# Infrared dichroism of a uniaxial film: response to a changed condition

A model film of drawn isotactic polypropylene is examined at its 998 cm$^{-1}$ band with linearly polarised infrared light. The beam meets the film at normal incidence, and the draw direction $Z$ lies in the film plane. The absorbance is $A_\parallel$ for an electric field along $Z$ and $A_\perp$ for a field along the in-plane direction $X$ perpendicular to $Z$. The dichroic ratio is $R=A_\parallel/A_\perp$.

**Question.** One condition is changed at a time: the order of the chains, the fraction of relaxed chains, the angle of the transition moment, the thickness, the direction of the beam, or the alignment of the polariser. In which direction does $R$ move, and by how much?

## Premises and conventions

Absorbance is decadic, $A=-\log_{10}T$, where $T$ is the transmittance after removal of reflection losses. The model rests on four premises.

1. The chain axes are distributed with rotational symmetry about $Z$. The angle between a chain axis and $Z$ is $\theta$.
2. The transition moment makes a fixed angle $a$ with the chain axis. Its azimuth $\psi$ about that axis is uniformly distributed for every orientation of the axis.
3. For a field along the unit vector $\mathbf e$, the absorbance is proportional to $\langle(\mathbf m\cdot\mathbf e)^2\rangle$, where $\mathbf m$ is the unit vector along the transition moment. The factor of proportionality is the same for all field directions and all degrees of order.
4. $Z$ and $X$ are the principal axes of the film for the normally incident beam, so a field along either of them keeps its direction.

The order parameter is

$$S=\langle P_2(\cos\theta)\rangle=\left\langle\frac{3\cos^2\theta-1}{2}\right\rangle .$$

It equals 1 for perfect alignment along $Z$, 0 for random orientation and $-1/2$ for chain axes perpendicular to $Z$.

## From orientation to dichroic ratio

The component of $\mathbf m$ along the draw direction is

$$m_Z=\cos a\cos\theta-\sin a\sin\theta\cos\psi .$$

The average over $\psi$ removes the cross term and replaces $\cos^2\psi$ by $1/2$:

$$\langle m_Z^2\rangle_\psi=\cos^2a\cos^2\theta+\tfrac12\sin^2a\sin^2\theta .$$

Now insert $\cos^2u=(1+2P_2(\cos u))/3$ and $\sin^2u=2(1-P_2(\cos u))/3$ for $u=a$ and $u=\theta$. The terms linear in either $P_2$ cancel, which leaves

$$\langle m_Z^2\rangle_\psi=\frac{1+2P_2(\cos a)P_2(\cos\theta)}{3}.$$

The average over $\theta$ turns $P_2(\cos\theta)$ into $S$. With the abbreviation

$$D=S\,P_2(\cos a)=S\,\frac{3\cos^2a-1}{2},$$

the result is $\langle m_Z^2\rangle=(1+2D)/3$. Because $\mathbf m$ has unit length and the two directions perpendicular to $Z$ are equivalent,

$$\langle m_X^2\rangle=\langle m_Y^2\rangle=\frac{1-\langle m_Z^2\rangle}{2}=\frac{1-D}{3}.$$

Let $A_0$ be the absorbance of the same amount of material with random orientation. There $D=0$ and each mean square is $1/3$, so premise 3 gives

$$A_\parallel=A_0(1+2D),\qquad A_\perp=A_0(1-D).$$

The sum $A_\parallel+2A_\perp$ is free of $D$, and the difference $A_\parallel-A_\perp$ equals $3A_0D$. Hence

$$A_0=\frac{A_\parallel+2A_\perp}{3},\qquad \frac{R-1}{R+2}=S\,\frac{3\cos^2a-1}{2}=D .$$

Solved for the ratio, with $D<1$,

$$R=\frac{1+2D}{1-D},\qquad \frac{dR}{dD}=\frac{3}{(1-D)^2}>0 .$$

Every prediction of a change in order or moment angle can therefore be made in two steps: find how $D$ moves, and let $R$ move the same way.

## The reference state

The model film has an assumed order parameter $S$ = 0.6, an assumed moment angle $a$ = 18° and an assumed isotropic absorbance $A_0$ = 0.4. All numerical results below belong to this model.

These values give $P_2(\cos a)$ = 0.857 and $D$ = 0.514. The absorbances are $A_\parallel$ = 0.811 and $A_\perp$ = 0.194, and the dichroic ratio is $R$ = 4.17.

## Change 1: higher order

*The order parameter rises from 0.6 to 0.8; the angle and the amount of material stay fixed.*

**Reasoning.** $P_2(\cos a)$ is positive, so $D$ grows with $S$ and $R$ rises. The parallel absorbance gains $2A_0\Delta D$, while the perpendicular one loses $A_0\Delta D$. The numerator of $R$ grows as its denominator shrinks, which suggests a response stronger than proportional. To make this precise, write $R-1=3D/(1-D)$ and multiply $D$ by a factor $k$:

$$\frac{R(kD)-1}{R(D)-1}=k\,\frac{1-D}{1-kD}.$$

For $D>0$, $k>1$ and $kD<1$, the fraction on the right exceeds 1. The excess $R-1$ therefore grows by more than the factor $k$.

**Calculation.** $D$ becomes 0.685, the absorbances become 0.948 and 0.126, and $R$ rises from 4.17 to 7.54. The order parameter has grown by the factor 1.33, and $R-1$ by the factor 2.06.

A tangent drawn at the reference state predicts

$$R\approx R_1+\frac{3\,\Delta D}{(1-D_1)^2},$$

where the index 1 marks the reference state. This gives 6.35, which has the right sign but is too small. The slope $3/(1-D)^2$ increases with $D$, so the curve lies above its tangent.

## Change 2: some chains relax

*A fraction $f$ = 0.3 of the absorbing chain segments, picked without regard to orientation, becomes randomly oriented. The others keep their distribution.*

**Reasoning.** The relaxed segments contribute $P_2$ with mean zero, so the order parameter falls to $(1-f)S$ and $R$ falls. It is tempting to average the ratios of the two populations, which would give $(1-f)R_1+f$. But absorbances add, and ratios do not. The formula of change 1 with $k=1-f<1$ shows that $R-1$ shrinks by more than the factor $1-f$. The true ratio therefore lies below the averaged one.

**Calculation.** Adding the absorbances gives

$$R=\frac{(1-f)A_\parallel+fA_0}{(1-f)A_\perp+fA_0}=\frac{1+2(1-f)D_1}{1-(1-f)D_1}.$$

The ratio falls from 4.17 to 2.69. The average of ratios would have given 3.22. The isotropic absorbance remains 0.4, because the amount of material is unchanged.

## Change 3: another moment angle

*The spectrometer is set to other model bands of the same film, with assumed moment angles of 30° and 75°.*

**Reasoning.** The chains have not moved, so $S$ is fixed. The response follows from

$$\frac{dD}{da}=-\frac32\,S\sin 2a ,$$

which is negative for $S>0$ and $0<a<\pi/2$. Tilting the moment away from the chain axis thus lowers $R$. The dichroism disappears where $3\cos^2a=1$, that is at

$$a_m=\arccos\frac{1}{\sqrt3},$$

or 54.7°. At this angle $D=0$ and $R=1$ for every value of $S$. The first new angle lies below $a_m$, so $R$ stays above 1. The second lies above $a_m$, so $R$ drops below 1.

**Calculation.**

| Moment angle | $D$ | $R$ |
|---|---|---|
| 18° (reference) | 0.514 | 4.17 |
| 30° | 0.375 | 2.80 |
| 54.7° | 0 | 1 |
| 75° | −0.240 | 0.420 |

A ratio below 1 in the last row does not mean that the chains lie across the draw direction. The same positive $S$ produces all four rows. The sign of the dichroism determines the sign of $S$ once the side of $a_m$ on which the moment lies is known.

At $a_m$ the relation cannot be inverted for $S$: it reads $0=0$ for any order. Such a band still gives the isotropic absorbance, since $A_\parallel=A_\perp=A_0$.

## Change 4: double thickness

*The film is twice as thick, with the same density and the same orientation.*

**Reasoning.** Premise 3 makes both absorbances proportional to the amount of material in the beam. $A_0$, $A_\parallel$ and $A_\perp$ double, and $R$ does not respond. The transmittances do respond, since

$$\frac{T_\perp}{T_\parallel}=10^{A_\parallel-A_\perp}=10^{3A_0D}.$$

Doubling $A_0$ squares this contrast.

**Calculation.** The absorbances become 1.62 and 0.389, with the ratio still 4.17. The contrast $T_\perp/T_\parallel$ rises from 4.14 to 17.1. A ratio of transmittances therefore cannot replace $R$ in the order-parameter formula.

## Change 5: beam along the draw direction

*A piece is cut from the same material so that the beam travels along $Z$, over the same path length as in the reference film.*

**Reasoning.** The field of a transverse wave along $Z$ lies in the plane of $X$ and $Y$. Since $\langle m_X^2\rangle=\langle m_Y^2\rangle$, the absorbances for fields along $X$ and $Y$ are equal. Their ratio is 1 however well the chains are aligned. The order has not disappeared, because it still sets the common absorbance $A_0(1-D)$. For $D>0$ this is smaller than the isotropic value.

**Calculation.** Both polarisations give 0.194, compared with 0.4 for random orientation. Inserting their ratio into $(R-1)/(R+2)$ would return zero order, against the actual $S$ = 0.6. The error lies in the geometry: the formula requires one field along $Z$, and this beam supplies none.

## Change 6: a misaligned polariser

*Back in the reference geometry, both polariser settings are turned by the same angle $\delta$ = 10° from their proper directions. The detector has no analyser in front of it and responds equally to both polarisations.*

**Reasoning.** At the nominally parallel setting, a share $\cos^2\delta$ of the intensity is polarised along $Z$ and a share $\sin^2\delta$ along $X$. The two components leave the film with perpendicular fields, so their intensities add without interference:

$$T'_\parallel=T_\parallel\cos^2\delta+T_\perp\sin^2\delta,\qquad T'_\perp=T_\parallel\sin^2\delta+T_\perp\cos^2\delta .$$

In the reference film $T_\perp>T_\parallel$. The admixture raises the parallel transmittance and lowers the perpendicular one. Thus $A'_\parallel<A_\parallel$ and $A'_\perp>A_\perp$, and the apparent ratio $R'$ is too small.

**Calculation.** The apparent absorbances are 0.772 and 0.204. The ratio falls from 4.17 to 3.78. Inserted into the order-parameter formula, it gives an apparent $S$ of 0.561 in place of 0.6.

### Does thickness still drop out?

It did in change 4, where each measurement contained one exponential. Now each contains two. Factoring out $T_\perp$ gives

$$A'_\parallel=A_\perp-\log_{10}\!\left(\sin^2\delta+\cos^2\delta\;10^{-3A_0D}\right),$$

$$A'_\perp=A_\perp-\log_{10}\!\left(\cos^2\delta+\sin^2\delta\;10^{-3A_0D}\right).$$

For $0<D<1$ and $0<\delta<\pi/2$, the logarithms approach constants as $A_0$ grows, while $A_\perp$ grows without bound. The apparent ratio then tends to 1: light leaking through with the weakly absorbed polarisation dominates both measurements.

In the opposite limit $A_0\to0$, expansion of the exponentials to first order gives

$$R'\to\frac{1+2D-3D\sin^2\delta}{1-D+3D\sin^2\delta}.$$

For the model film this thin-film limit is 3.72. At the reference thickness the ratio is 3.78, and at double thickness it is 3.61. The apparent ratio first lies above its thin-film limit and then falls below it, so its response to thickness is not monotonic. Doubling the reference thickness lowers it.

The apparent ratio $R'$ is plotted against the isotropic absorbance $A_0$, which is proportional to the thickness, with $S$ = 0.6, $a$ = 18° and $\delta$ = 10° held fixed; the horizontal line for an aligned polariser serves as comparison. With the misaligned polariser, $R'$ rises slightly from its thin-film limit, passes through a shallow maximum and then falls below that limit before the thickness has doubled from the reference value.

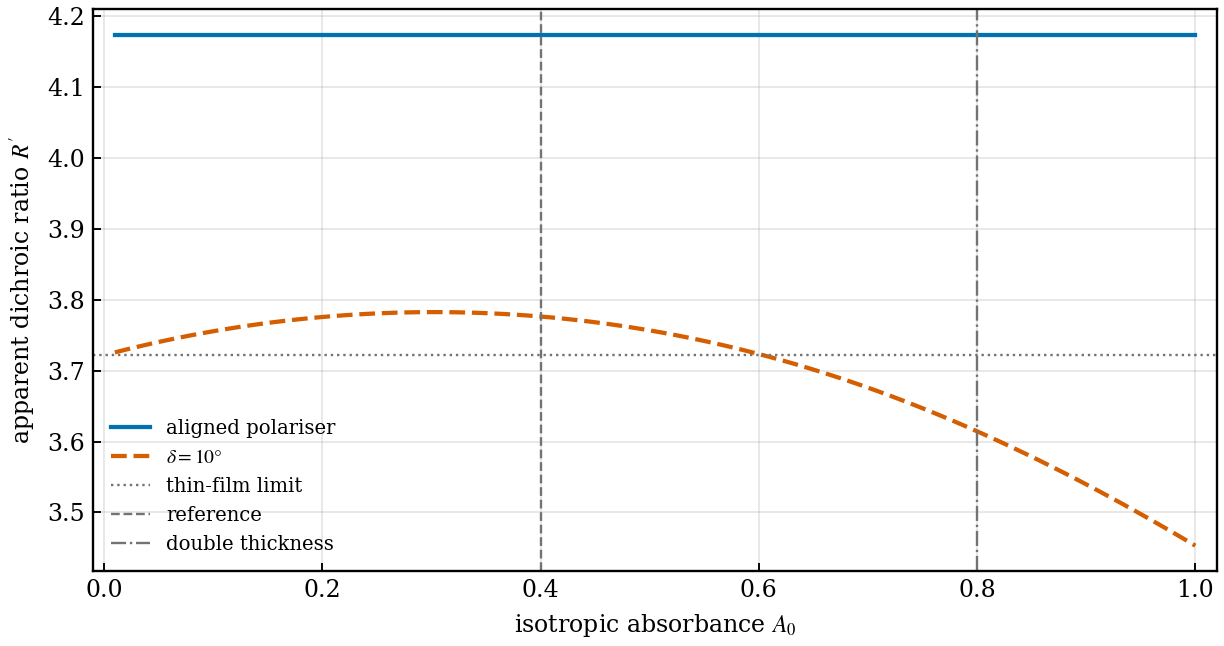

## The responses together

| Changed condition | Predicted response of the ratio | Value (reference 4.17) |
|---|---|---|
| Order parameter raised to 0.8 | rises, more than proportionally in $R-1$ | 7.54 |
| Fraction 0.3 of segments relaxed | falls below the average of ratios | 2.69 |
| Moment angle 30° | falls, stays above 1 | 2.80 |
| Moment angle 75° | falls below 1 | 0.420 |
| Thickness doubled, polariser aligned | none | 4.17 |
| Beam along $Z$ | equals 1 for any order | 1 |
| Polariser turned by 10° | falls | 3.78 |

The first four changes act through $D=S\,P_2(\cos a)$. Doubling the thickness changes $A_0$ and leaves $D$ alone. The last two changes leave the material as it was and alter which field components are measured; the order parameter then has to be found from the relations for that geometry.